## Appendix: Dispersive-wave position in a soliton microcomb

### Problem

A model silicon nitride ring is pumped at a vacuum wavelength of 1060 nm and carries one bright soliton. Its resonance frequencies are

$$\omega_m=\omega_0+D_1m+D_{\rm int}(m),\qquad D_{\rm int}(m)=\frac{D_2}{2}m^2+\frac{D_3}{6}m^3 .$$

The integer $m$ counts modes from the pumped one, $m=0$, and is positive towards higher frequency. All $\omega$ and $D$ are angular frequencies. The following parameters of the model are assumed:

| Quantity | Assumed value |
|---|---|
| Mode spacing, $D_1/2\pi$ | 200 GHz |
| Second-order dispersion, $D_2/2\pi$ | 2 MHz |
| Third-order dispersion, $D_3/2\pi$ | −19 kHz |
| Energy decay rate of each mode, $\kappa/2\pi$ | 200 MHz |
| Pump detuning for part (d), $\delta/2\pi$ | 1000 MHz |

The detuning is $\delta=\omega_0-\omega_p$, where $\omega_p$ is the pump frequency. It is positive when the pump lies below the resonance.

(a) Derive the resonance condition for the dispersive wave, and find its mode number for negligible detuning and soliton recoil.

(b) Find the comb line nearest to this position, its frequency and its vacuum wavelength.

(c) Compare the resonant enhancement of this line with that of its two neighbours.

(d) Find how the stated detuning moves the dispersive wave, with the recoil still neglected.

### Solution

**(a) Resonance condition.** Fields vary as $e^{-i\omega t}$. Let $a_m$ be the amplitude of mode $m$ in a frame that rotates at $\omega_p+mD_1$, and let $A(\phi,t)=\sum_m a_me^{im\phi}$ be the field along the ring angle $\phi$. With a Kerr coefficient $g>0$ that is the same for all modes, each mode with $m\neq0$ obeys

$$\frac{da_m}{dt}=-\left[\frac{\kappa}{2}+i\big(\delta+D_{\rm int}(m)\big)\right]a_m+igN_m ,$$

where $N_m$ is the Fourier component of $|A|^2A$ with index $m$. The pump drives $m=0$ alone.

A soliton of fixed shape circulates at the angular rate $D_1+v$. The quantity $v$ is the departure of the repetition rate from $D_1$, and the soliton recoil enters through it. In the chosen frame the field depends on $\phi-vt$, and so does $|A|^2A$. Hence $a_m=b_me^{-imvt}$ and $N_m=n_me^{-imvt}$ with constant $b_m$ and $n_m$. Substitution gives

$$b_m=\frac{ign_m}{\kappa/2+i\Delta_m},\qquad \Delta_m=\delta+D_{\rm int}(m)-mv .$$

The source $n_m$ is taken from the soliton alone, and its magnitude is treated as constant across the resonance. The line power, proportional to $|b_m|^2$, is then largest where

$$\delta+D_{\rm int}(m)-mv=0 .$$

This is the condition that a comb line, at $\omega_p+m(D_1+v)$, coincides with the cavity resonance $\omega_m$.

For negligible detuning and recoil, $\delta=0$ and $v=0$, and the condition becomes

$$D_{\rm int}(m)=m^2\left(\frac{D_2}{2}+\frac{D_3}{6}m\right)=0 .$$

The double root $m=0$ is the pumped mode. The remaining root is the dispersive wave:

$$\boxed{m_*=-\frac{3D_2}{D_3}}$$

The factors $2\pi$ cancel in the ratio, so that

$m_*$ = −3 × (2000 kHz)/(−19 kHz) = 315.8.

Since $D_2>0$ and $D_3<0$, the wave lies on the high-frequency side of the pump.

Where does the integrated dispersion bring a comb line back into resonance? The plot shows $D_{\rm int}/2\pi$ against $m$ for $\delta=v=0$, with $D_2/2\pi$ = 2 MHz and $D_3/2\pi$ = −19 kHz held fixed. The curve touches zero at the pumped mode without changing sign, rises to a maximum and then crosses zero at $m_*$ = 315.8, the dispersive wave.

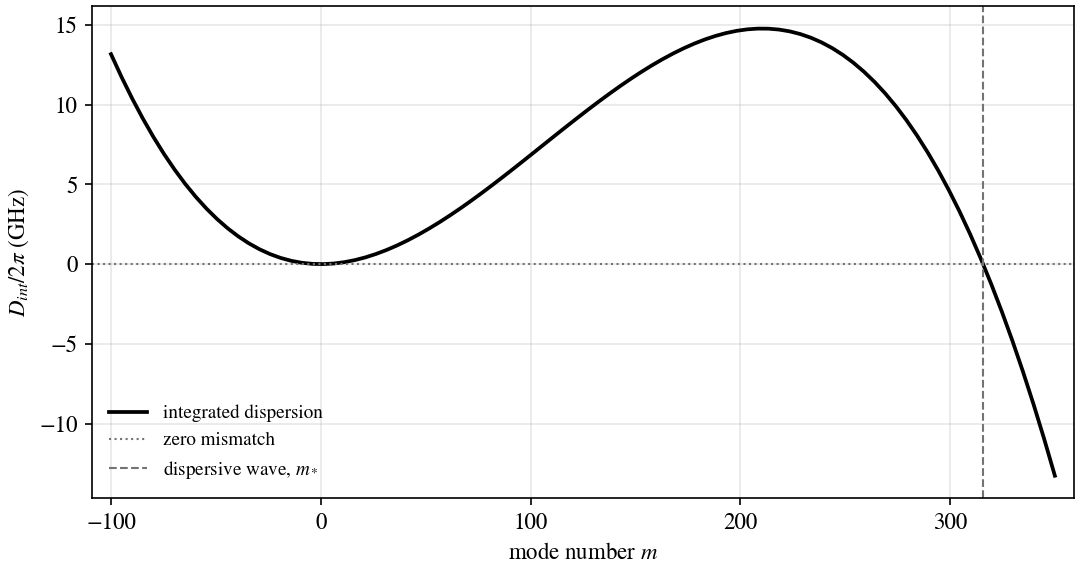

**(b) Frequency and wavelength.** The comb line nearest to $m_*$ has $m$ = 316. The pump frequency is

$\nu_p=c/\lambda_p$ = 282.82 THz.

With $v=0$ the comb lines are spaced by $D_1/2\pi$, which gives

$\nu=\nu_p+mD_1/2\pi$ = 282.82 THz + 316 × 0.200 THz = 346.02 THz.

The vacuum wavelength is $c/\nu$ = 866.4 nm.

**(c) Neighbouring lines.** The root $m_*$ is not an integer, so the nearest line has a residual mismatch. Relative to a line in perfect resonance with the same source magnitude $|n_m|$, the power is reduced by the factor

$$L_m=\frac{|b_m|^2}{|b_m|^2_{\Delta_m=0}}=\frac{1}{1+(2\Delta_m/\kappa)^2} .$$

For $\delta=v=0$ the mismatch is $\Delta_m=D_{\rm int}(m)$:

| $m$ | $\Delta_m/2\pi$ (MHz) | $L_m$ |
|---|---|---|
| 315 | 248 | 0.14 |
| 316 | −66.6 | 0.69 |
| 317 | −385 | 0.063 |

Of these three lines, $m$ = 316 has the smallest mismatch and the largest enhancement.

The change of mismatch from line to line follows from the slope of the integrated dispersion at the root:

$$D_{\rm int}'(m_*)=D_2m_*+\frac{D_3}{2}m_*^2=-\frac{3D_2^2}{D_3}+\frac{9D_2^2}{2D_3}=\frac{3D_2^2}{2D_3} .$$

Divided by $2\pi$, this is −316 MHz per mode. Its magnitude exceeds the linewidth $\kappa/2\pi$ of 200 MHz.

**(d) Effect of the detuning.** Put $m=m_*+\epsilon$ in the full resonance condition and keep the terms linear in $\epsilon$, $\delta$ and $v$:

$$D_{\rm int}'(m_*)\,\epsilon+\delta-m_*v=0 ,$$

$$\epsilon=-\frac{2D_3}{3D_2^2}\,\delta-\frac{2v}{D_2} .$$

For $v=0$ the stated detuning gives

$\epsilon$ = 2 × (0.0190 MHz) × (1000 MHz)/[3 × (2 MHz)²] = 3.17 modes.

The full cubic condition $D_{\rm int}(m)+\delta=0$ provides the value without linearisation. In the form

$$D_{\rm int}(m)=\frac{D_2}{2}m^2\left(1-\frac{m}{m_*}\right)$$

the integrated dispersion is non-negative for $m\le m_*$, so a positive $\delta$ leaves no root there. Beyond $m_*$ it falls monotonically from zero without bound, so there is one root, at $m>m_*$. Numerically it is $m$ = 318.89, a shift of 3.11 modes from $m_*$.

The nearest comb line is now $m$ = 319, with a mismatch $\Delta_m/2\pi$ = −34.6 MHz and $L_m$ = 0.89. Its frequency is 346.62 THz and its vacuum wavelength 864.9 nm. The detuning therefore moves the resonant line away from the pump by 3 modes.

The linear formula also states what neglect of the recoil requires. A shift of one mode corresponds to $|v|=D_2/2$, which is a change of the repetition rate by 1 MHz. The recoil can be dropped at the resolution of one mode when $|v|\ll D_2/2$.

### Result

For negligible detuning and recoil, the dispersive wave of the model ring lies at $m_*=-3D_2/D_3$ = 315.8. The nearest comb line is $m$ = 316, at 866.4 nm. With the assumed detuning included, the nearest line is $m$ = 319, at 864.9 nm.